Wurtzite–rocksalt crossover composition of nitride and oxide alloys

Wurtzite has a polar axis, whereas the inversion symmetry of rocksalt forbids a spontaneous polarisation. In an alloy with one end member that favours wurtzite and another that favours rocksalt, the composition at which the two enthalpies are equal therefore bounds the range in which the polar structure is the lower one. This composition follows from three energies: one structural difference for each end member and one difference in mixing.

1. Premises and conventions

The alloy is M(1−x)M′(x)X, where X is N or O. Each formula unit has one cation and one anion, and x is the fraction of cation sites occupied by M′, with 0 ≤ x ≤ 1. All enthalpies are per formula unit, at one fixed temperature and pressure. The subscripts wz and rs denote wurtzite and rocksalt.

Premise 1. For MX, rocksalt lies A above wurtzite. For M′X, rocksalt lies B below wurtzite. Both A and B are positive:

H_rs(0) − H_wz(0) = A
H_rs(1) − H_wz(1) = −B

Premise 2. In each structure, the enthalpy of the alloy minus the composition-weighted mean of its end members is a quadratic polynomial in x. This excess vanishes at x = 0 and x = 1, so it contains the factors x and 1 − x. A quadratic has no room for a further factor that depends on x, which leaves Ω x(1 − x) with a constant Ω. The constants are Ω_wz and Ω_rs.

Premise 3. The two structures are compared as bulk single phases of the same uniform composition. Separation into regions of different composition is excluded until section 6.

The mixing parameter of the comparison is defined as rocksalt minus wurtzite:

W = Ω_rs − Ω_wz

W may be positive, zero or negative.

2. The enthalpy difference

Premise 2 gives

H_wz(x) = (1 − x) H_wz(0) + x H_wz(1) + Ω_wz x(1 − x)
H_rs(x) = (1 − x) H_rs(0) + x H_rs(1) + Ω_rs x(1 − x)

Subtract the first line from the second and insert premise 1:

Δ(x) = H_rs(x) − H_wz(x) = A(1 − x) − Bx + W x(1 − x)

A positive Δ means that wurtzite has the lower enthalpy. The enthalpies of the end members have dropped out except for A and B, so the choice of elemental reference states does not affect Δ, provided that both structures use the same one.

Expanding the products gives

Δ(x) = A − (A + B − W)x − W x²

With the abbreviation b = A + B − W, define f(x) = −Δ(x):

f(x) = W x² + b x − A

The enthalpies cross where f(x) = 0, that is, where

W x² + (A + B − W)x − A = 0

3. One crossing lies between the end members

At the ends of the composition range,

f(0) = −A < 0
f(1) = W + (A + B − W) − A = B > 0

Since f is continuous and changes sign, it has a root between 0 and 1. The opposite signs at the ends also require an odd number of roots in this interval, counted with multiplicity. A polynomial of degree at most two has at most two roots, so the number is one. Call this root x*. It is a simple root, and f rises through zero there.

Hence Δ > 0 for 0 ≤ x < x*, where wurtzite is lower, and Δ < 0 for x* < x ≤ 1, where rocksalt is lower. This holds for either sign of W.

4. Closed form of the root

The slope of f is f′(x) = 2Wx + b. Squaring it gives

(2Wx + b)² = 4W(W x² + b x) + b² = 4W f(x) + b² + 4AW

At x* the term with f vanishes, so f′(x*)² = D, where

D = b² + 4AW = (A + B − W)² + 4AW

Collecting the terms differently shows the sign of D:

D = (W + A − B)² + 4AB > 0

Because f rises through a simple root at x*, its slope there is positive, and the positive square root applies:

2Wx* + b = √D

This relation gives W x* = (√D − b)/2. The equation f(x*) = 0 can be written as x*(W x* + b) = A. Inserting W x* into the bracket turns it into (√D + b)/2, so

x* (√D + b)/2 = A

The right side is positive, so the bracket cannot vanish and division by it is allowed:

x* = A / [(A + B − W)/2 + √((A + B − W)² + 4AW)/2]

No step has divided by W, so the formula also covers W = 0. In that case √D = A + B, and

x* = A/(A + B)

Without a difference in mixing, the crossover is thus set by the ratio of the two structural energies. If A = B, it lies at x = 1/2.

5. How the crossover responds to its inputs

Regard f as a function of x, A, B and W. Its root stays at f = 0 when an input changes. For a change in W,

f′(x*) dx* + (∂f/∂W) dW = 0

Here ∂f/∂W = x² − x = −x(1 − x), and f′(x*) = √D is nonzero. Therefore

∂x*/∂W = x*(1 − x*)/√D

The same step with ∂f/∂A = x − 1 and ∂f/∂B = x gives

∂x*/∂A = (1 − x*)/√D
∂x*/∂B = −x*/√D

The first derivative is positive for every W. A positive W, which means that Ω_rs exceeds Ω_wz, moves the crossover above A/(A + B) and widens the wurtzite range. A negative W narrows it.

At W = 0, inserting x* = A/(A + B) and √D = A + B gives the slope AB/(A + B)³. To first order in W,

x* ≈ A/(A + B) + AB W/(A + B)³

6. What the crossing means for phase stability

The Gibbs energy is G = H − TS. Suppose that at each composition both structures have the same entropy S(x), a smooth function for 0 < x < 1. Random mixing meets this condition for the configurational part, because both structures have one cation site per formula unit. Equality of the remaining entropy is a further premise. The term −TS then cancels from G_rs − G_wz, and the Gibbs energies cross at the same x*.

Now drop the restriction to uniform composition. Divide an alloy of composition x* into equal amounts of wurtzite at x* − δ and rocksalt at x* + δ, with δ positive and small enough to keep both compositions between 0 and 1. The mean composition is unchanged. Since both enthalpies equal H* at x*, expansion of the two quadratics gives the mean enthalpy

H_mean = H* + (δ/2)[H_rs′(x*) − H_wz′(x*)] − (δ²/2)(Ω_wz + Ω_rs)

The square bracket is Δ′(x*) = −f′(x*) = −√D. Hence

H_mean − H* = −(δ/2)√D − (δ²/2)(Ω_wz + Ω_rs)

For sufficiently small δ the first term decides the sign, and the enthalpy falls. The common entropy adds no term of first order in δ, because its changes at x* − δ and x* + δ cancel to that order. The Gibbs energy therefore falls too, when interface energy is left out as premise 3 implies.

So x* is the boundary between the two single phases when the composition is held uniform. If cations can redistribute, a two-phase mixture has a lower Gibbs energy at x*.

7. Illustration: a model of Al(1−x)Sc(x)N

Let MX be AlN and M′X be ScN. The model uses these assumed energies per formula unit:

A = 0.35 eV
B = 0.40 eV
Ω_wz = 0.20 eV
Ω_rs = 0.50 eV

The results below belong to this model and are not measured properties of the alloy.

The mixing parameter is W = Ω_rs − Ω_wz = 0.30 eV. The coefficient of x is b = 0.45 eV, and the square root is √D = 0.789 eV. The closed form gives

x* = 0.565

With W = 0 the same end-member energies would give A/(A + B) = 0.467. The positive W has moved the crossover towards ScN, as section 5 requires.

How far does the mixing parameter shift the crossover, and how well does the first-order formula of section 5 follow it? The plot shows x* from both formulas against W, with A = 0.35 eV and B = 0.40 eV held fixed; wurtzite is the lower structure below the closed-form curve and rocksalt above it. The two formulas nearly coincide at the model value W = 0.30 eV, whereas towards both ends of the plotted range the first-order formula overstates the shift.

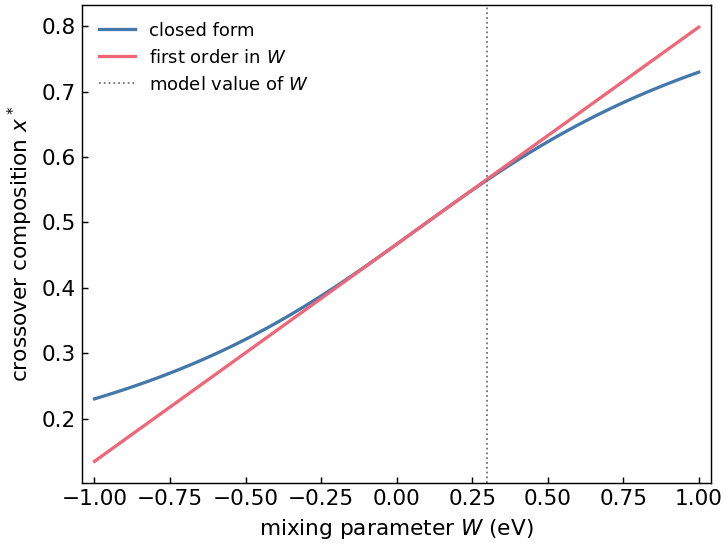

The balance at x* can be checked term by term. The end-member part, A(1 − x*) − Bx*, is −0.0737 eV. The mixing part, W x*(1 − x*), is 0.0737 eV. Their sum is zero.

For a film of uniform composition x = 0.30, the difference is Δ = 0.188 eV per formula unit. It is positive, so wurtzite is the lower structure in this model.

The derivatives show how an error in each energy carries over to the crossover. To first order, an increase of 0.05 eV in one input, with the other two of A, B and W held fixed, has these effects:

A: x* rises by 0.028
B: x* falls by 0.036
W: x* rises by 0.016

In this model the crossover is thus most sensitive to B, the structural energy of the ScN end member, and least sensitive to W.